\section{The Levanyuk--Ginzburg criterion at a tricritical point: a wrong upper critical dimension and its repair}
\label{app:lg}

For the model of Eq.~\eqref{eq:lg-H} below, the upper critical dimension is $d_c=(2\beta+\gamma)/\nu$ when $\beta$, $\gamma$ and $\nu$ are mean-field exponents. The attempt in Sec.~\ref{app:wrong} is \emph{wrong}: it inserts measured exponents instead, and so misjudges both the tricritical point of a model metamagnet and the line of ordinary transitions that ends there.

\subsection{Model and conventions}

The model is a uniaxial two-sublattice antiferromagnet with short-range interactions, in a uniform field $H$ along its axis. Its order parameter, the dimensionless staggered magnetisation $\phi$, has $n=1$ component. We keep $n$ in the formulas, with $\phi^2$ the sum of the squared components. A configuration has the weight $e^{-\mathcal H}$, where
\begin{equation}
\mathcal H=\int\frac{d^dx}{\ell^d}\left[\frac t2\phi^2+\frac{\xi_0^2}{2}(\nabla\phi)^2+\frac u4\phi^4+\frac v6\phi^6-h\phi\right].
\label{eq:lg-H}
\end{equation}
Here $\ell^d$ is the volume per spin, $t=(T-T_c)/T_c$, $v>0$, and the staggered field $h$ is set to zero after differentiation. Shifts of $t$ and $u$ that depend on the short-distance cutoff are taken as included in their definitions. The temperature is varied at fixed $H$, with $T_c$, $\xi_0$, $u$ and $v$ constant along each path. We take $\tau\equiv|t|\ll1$ and replace $T$ by $T_c$ in prefactors, so that a free-energy density $f$ gives the heat capacity per volume $C=-T_c^{-1}\partial_t^2f$.

The field controls $u$. A change $\mu$ of the uniform magnetisation adds $\mu^2/(2\chi_u)+\lambda\mu\phi^2$ to the energy density, with $\lambda\propto H$. Minimisation gives $\mu=-\lambda\chi_u\phi^2$ and turns a bare quartic coefficient $u_0$ into
\begin{equation}
u=u_0-2\lambda^2\chi_u=u_0\left(1-H^2/H_t^2\right),
\label{eq:lg-u}
\end{equation}
where $u_0$ and $\chi_u$ are positive constants and the second form defines the tricritical field $H_t$. Path T lies at $H=H_t$ and crosses the tricritical point, $u=0$. Path O lies at a lower field and crosses an ordinary critical point, $u>0$.

The exponents are defined by $\phi_0\propto\tau^\beta$ for the ordered moment, $\chi=\partial\phi_0/\partial h\propto\tau^{-\gamma}$ for the staggered susceptibility and $\xi\propto\tau^{-\nu}$ for the correlation length. We measure the strength of fluctuations by
\begin{equation}
R(\tau)=\frac{C_{\rm G}(t=+\tau)}{C_{\rm MF}(t=-\tau)},
\label{eq:lg-R}
\end{equation}
the singular Gaussian heat capacity above the transition divided by the mean-field heat capacity at the same distance below it. The criterion accepts mean-field theory where $R\ll1$. The upper critical dimension is the value of $d$ at which the power of $\tau$ in $R$ changes sign.

For numbers we take $d=3$ and the assumed parameters $\ell=0.5$~nm, $\xi_0=0.4$~nm and $v=1$ on both paths, with assumed values $u=0.3$ and $T_c=20$~K on path O. All numerical results belong to this model.

\subsection{The wrong attempt}
\label{app:wrong}

Ordering lowers the free-energy density by an amount of order $k_BT_c\phi_0^2/(\chi\ell^d)\propto\tau^{2\beta+\gamma}$. Fluctuations contribute a singular part of order $k_BT_c$ per correlation volume, $k_BT_c/\xi^d\propto\tau^{d\nu}$. Two temperature derivatives lower both powers by two, so that
\begin{equation}
R\propto\tau^{d\nu-2\beta-\gamma}=\tau^{\nu(d-d_c)},\qquad d_c=\frac{2\beta+\gamma}{\nu}.
\label{eq:lg-dc}
\end{equation}

The attempt now reasons that exponents fitted to data describe the sample better than those of an approximate theory. Made-up readings, which are not derived from Eq.~\eqref{eq:lg-H}, stand for such fits:
\begin{equation}
(\beta,\gamma,\nu)=
\begin{cases}
(0.19,\ 1.05,\ 0.55) & \text{path T},\\
(0.33,\ 1.23,\ 0.63) & \text{path O}.
\end{cases}
\qquad\text{(wrong input)}
\label{eq:lg-slip}
\end{equation}
Equation~\eqref{eq:lg-dc} then yields
\begin{equation}
d_c^{\rm T}=2.60,\qquad d_c^{\rm O}=3.00.\qquad\text{(wrong)}
\label{eq:lg-wrongdc}
\end{equation}
To fix the amplitudes, the attempt starts at $\tau_0=0.01$ from the correct values of Eq.~\eqref{eq:lg-R3} below, $R(\tau_0)=0.155$ on path T and $R(\tau_0)=0.280$ on path O, and extrapolates:
\begin{equation}
R_{\rm wrong}(\tau)=R(\tau_0)\left(\frac{\tau}{\tau_0}\right)^{\kappa},\qquad \kappa=\nu(3-d_c).\qquad\text{(wrong)}
\label{eq:lg-wrongR}
\end{equation}
On path T, $\kappa=0.22$, and on path O, $\kappa=0$. The wrong conclusion has two parts. At the tricritical point three dimensions lie above $d_c$, and the fluctuation correction dies out as $\tau\to0$. On the ordinary line three dimensions are marginal, $R$ stays below one, and no temperature interval is dominated by fluctuations.

\subsection{The symptom}

The value on path O equals the dimension of the sample, and a scaling argument shows why. Suppose that the singular free-energy density obeys
\begin{equation}
f_s(t,h)=b^{-d}f_s(b^{y_t}t,\,b^{y_h}h)
\label{eq:lg-scaling}
\end{equation}
when lengths are divided by $b$, and that its first two $h$-derivatives are finite and nonzero as $h\to0^+$ at $t<0$. Choosing $b=\tau^{-1/y_t}$, which is proportional to $\xi$, and differentiating gives
\begin{equation}
\nu=\frac1{y_t},\qquad\beta=\frac{d-y_h}{y_t},\qquad\gamma=\frac{2y_h-d}{y_t},
\qquad\text{hence}\qquad\frac{2\beta+\gamma}{\nu}=d.
\label{eq:lg-hyper}
\end{equation}
This hyperscaling relation holds whatever $y_t$ and $y_h$ are. Fed with exponents that obey Eq.~\eqref{eq:lg-scaling}, the formula returns 2 for a two-dimensional sample and 3 for a three-dimensional one. The upper critical dimension, however, is a threshold in $d$ fixed by the form of the functional. It cannot change with the dimension in which the functional is realised.

On path T the attempt contradicts itself. It treats the readings as the limiting powers for $\tau\to0$ and deduces $R\to0$. By the criterion, the limiting powers are then those of mean-field theory, which Eq.~\eqref{eq:lg-mfexp} below gives as $(1/4,1,1/2)$. All three differ from the readings from which the deduction started.

\subsection{The faulty line}

The fault is the use of Eq.~\eqref{eq:lg-slip} in Eq.~\eqref{eq:lg-dc}. The ratio $R$ compares the Gaussian term above the transition with the mean-field term below it. The first is calculated from the quadratic form of $\mathcal H$ around $\phi=0$ and the second from the minimum of $\mathcal H$ at $\phi_0$, so the powers of $\tau$ in Eq.~\eqref{eq:lg-dc} are mean-field powers.

Measured exponents already contain the effect of the fluctuations whose size is in question. Inserted in Eq.~\eqref{eq:lg-dc}, they describe how the actual ordering energy per correlation volume, proportional to $\xi^d\phi_0^2/\chi$, varies with $\tau$. By Eq.~\eqref{eq:lg-hyper} that quantity is constant under hyperscaling. Its constancy therefore says nothing about the size of the Gaussian correction.

\subsection{The mended derivation}

\paragraph{Mean-field term.}
For $t<0$ and $u\ge0$ the uniform minimum satisfies $u\phi_0^2+v\phi_0^4=\tau$. With $D=\sqrt{u^2+4v\tau}$,
\begin{equation}
\phi_0^2=\frac{D-u}{2v},\qquad
\chi^{-1}=t+3u\phi_0^2+5v\phi_0^4=2D\phi_0^2,\qquad
\xi=\xi_0\chi^{1/2},
\label{eq:lg-mf}
\end{equation}
where $\chi$ and $\xi$ refer to the direction of the ordered moment. For $u>0$ and $\tau\ll\tau_\times\equiv u^2/(4v)$, these reduce to $\phi_0^2=\tau/u$ and $\chi^{-1}=2\tau$. For $u=0$ they give $\phi_0^2=(\tau/v)^{1/2}$ and $\chi^{-1}=4\tau$. Thus
\begin{equation}
(\beta,\gamma,\nu)=
\begin{cases}
(1/4,\ 1,\ 1/2) & \text{tricritical},\\
(1/2,\ 1,\ 1/2) & \text{ordinary}.
\end{cases}
\label{eq:lg-mfexp}
\end{equation}
The minimum of the bracket in Eq.~\eqref{eq:lg-H} is $-\phi_0^2/(12\chi)$ in the tricritical case and $-\phi_0^2/(8\chi)$ in the ordinary one, which confirms the estimate of the ordering energy behind Eq.~\eqref{eq:lg-dc}. For any $u\ge0$ the $t$-derivative of the minimum is $\phi_0^2/2$, and $\partial_t\phi_0^2=-1/D$. Therefore
\begin{equation}
C_{\rm MF}=\frac{k_B}{2\ell^dD}
\label{eq:lg-CMF}
\end{equation}
below the transition, while $C_{\rm MF}=0$ above it. For $u>0$ there is a jump $\Delta C=k_B/(2u\ell^d)$. For $u=0$ the jump is replaced by a divergence as $\tau^{-1/2}$.

\paragraph{Gaussian term.}
For $t>0$ we keep the quadratic part of $\mathcal H$. Each Fourier mode of each component adds $\frac12k_BT_c\ln(t+\xi_0^2q^2)$ to the free energy, so that
\begin{equation}
C_{\rm G}=\frac{nk_B}{2}\int\frac{d^dq}{(2\pi)^d}\frac1{(t+\xi_0^2q^2)^2}
=\frac{nk_BI_d}{2\xi_0^d}\,t^{(d-4)/2},\qquad
I_d=\frac{\Gamma(2-d/2)}{(4\pi)^{d/2}}.
\label{eq:lg-CG}
\end{equation}
The integral converges for $d<4$. It is evaluated by writing $A^{-2}=\int_0^\infty s\,e^{-sA}\,ds$ with $A=t+\xi_0^2q^2$ and doing the Gaussian integral over $q$ first. Its $t$-derivative converges for $d<6$ and is proportional to $t^{(d-6)/2}$. The singular part is consequently logarithmic at $d=4$ and keeps the power $t^{(d-4)/2}$ for $4<d<6$, where a cutoff-dependent constant is assigned to the regular background.

\paragraph{Criterion.}
With $g=(\ell/\xi_0)^d$, the ratio of Eqs.~\eqref{eq:lg-CG} and \eqref{eq:lg-CMF} is
\begin{equation}
R=nI_d\,g\,\sqrt{u^2+4v\tau}\;\tau^{(d-4)/2}.
\label{eq:lg-Rd}
\end{equation}
For $u>0$, $\tau\ll\tau_\times$ and $d<4$, the condition $R\ll1$ is the Levanyuk--Ginzburg criterion
\begin{equation}
|t|^{(4-d)/2}\gg\frac{nI_d}{2}\,\frac{k_B}{\Delta C\,\xi_0^d}.
\label{eq:lg-crit}
\end{equation}
In three dimensions $I_3=1/(8\pi)$, and equating the Gaussian term to the jump defines the Ginzburg number
\begin{equation}
t_G=\left(\frac{nk_B}{16\pi\,\Delta C\,\xi_0^3}\right)^2=\left(\frac{ngu}{8\pi}\right)^2.
\label{eq:lg-tG}
\end{equation}
As $\tau\to0$, Eq.~\eqref{eq:lg-Rd} varies as $\tau^{(d-4)/2}$ for $u>0$ and as $\tau^{(d-3)/2}$ for $u=0$. Hence
\begin{equation}
d_c=4\quad\text{(ordinary)},\qquad d_c=3\quad\text{(tricritical)},
\label{eq:lg-right}
\end{equation}
which is what Eq.~\eqref{eq:lg-dc} gives with the exponents of Eq.~\eqref{eq:lg-mfexp}.

The same counting covers an $m$-axial Lifshitz point with $u>0$, where the gradient energy is quartic in the wave vector along $m$ directions. The wave vectors scale as $t^{1/4}$ along these and as $t^{1/2}$ along the other $d-m$, so the correlation volume varies as $\tau^{-(d-m)/2-m/4}$. Replacing $d\nu$ in Eq.~\eqref{eq:lg-dc} by $(d-m)/2+m/4$ and equating it to $2\beta+\gamma=2$ gives $d_c=4+m/2$.

\subsection{Size of the error}

The attempt underestimates $d_c$ by $0.40$ at the tricritical point and by $1.00$ on the ordinary line. For $d=3$, Eq.~\eqref{eq:lg-Rd} becomes
\begin{equation}
R(\tau)=\sqrt{R_*^2+\frac{t_G}{\tau}},\qquad R_*=\frac{ng\sqrt v}{4\pi}.
\label{eq:lg-R3}
\end{equation}
The assumed parameters give $g=1.95$ and $R_*=0.155$. Table~\ref{tab:lg} compares this result with Eq.~\eqref{eq:lg-wrongR}.

\begin{table}[ht]
\centering
\caption{Fluctuation ratio $R$ of the model metamagnet in three dimensions. The wrong and mended values agree in the first row by construction.}
\label{tab:lg}
\begin{tabular}{ccccc}
\hline
$\tau$ & T, wrong & T, mended & O, wrong & O, mended\\
\hline
$0.01$ & $0.155$ & $0.155$ & $0.280$ & $0.280$\\
$1 \times 10^{-4}$ & $0.0564$ & $0.155$ & $0.280$ & $2.34$\\
$1 \times 10^{-6}$ & $0.0205$ & $0.155$ & $0.280$ & $23.3$\\
\hline
\end{tabular}
\end{table}

On path T, $t_G=0$ and $R=R_*$ at every $\tau$. Three dimensions are marginal: the size of the Gaussian correction is set by the amplitude $g\sqrt v$, and approaching the transition does not reduce it. The attempt makes $R$ too small by the factor $(\tau_0/\tau)^\kappa$, which is $7.6$ at $\tau=1 \times 10^{-6}$ and grows without bound as $\tau\to0$.

On path O the jump is $\Delta C=1.84 \times 10^{5}$~J\,m$^{-3}$\,K$^{-1}$ and $t_G=5.44 \times 10^{-4}$. The ratio reaches one at $\tau=t_G/(1-R_*^2)=5.57 \times 10^{-4}$, so the criterion is violated within $0.0111$~K of $T_c$, an interval that the attempt misses altogether. At $\tau=1 \times 10^{-6}$ its value of $R$ is too small by a factor of $83$.

The mended ratio of Eq.~\eqref{eq:lg-R3} is compared with the wrong extrapolation of Eq.~\eqref{eq:lg-wrongR} in the figure, as a function of $\tau$ for $d=3$, $g=1.95$ and $v=1$, with $u=0.3$ on path O and $u=0$ on path T. The two curves of each path meet at $\tau_0=0.01$ by construction and separate as $\tau$ decreases. On path O the mended $R$ crosses one near $t_G$ and grows as $\tau^{-1/2}$ while the wrong one stays constant; on path T the mended $R$ stays at $R_*$ while the wrong one falls as $\tau^\kappa$.

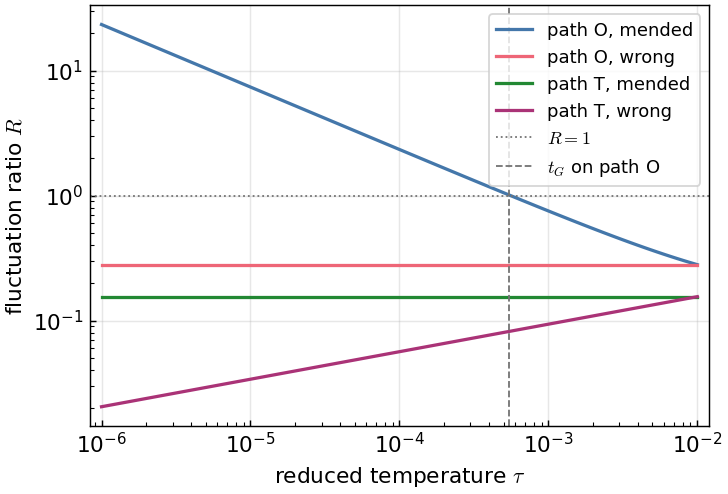

Equations~\eqref{eq:lg-u}, \eqref{eq:lg-tG} and \eqref{eq:lg-R3} also connect the two paths. At fixed $g$ and $v$,
\begin{equation}
t_G=R_*^2\,\tau_\times\propto\left(1-H^2/H_t^2\right)^2.
\label{eq:lg-close}
\end{equation}
The interval dominated by fluctuations thus closes quadratically in $H_t-H$ as the tricritical field is approached, and $t_G$ remains the fixed fraction $R_*^2=0.0242$ of the scale $\tau_\times$ at which the mean-field solution crosses over from ordinary to tricritical behaviour.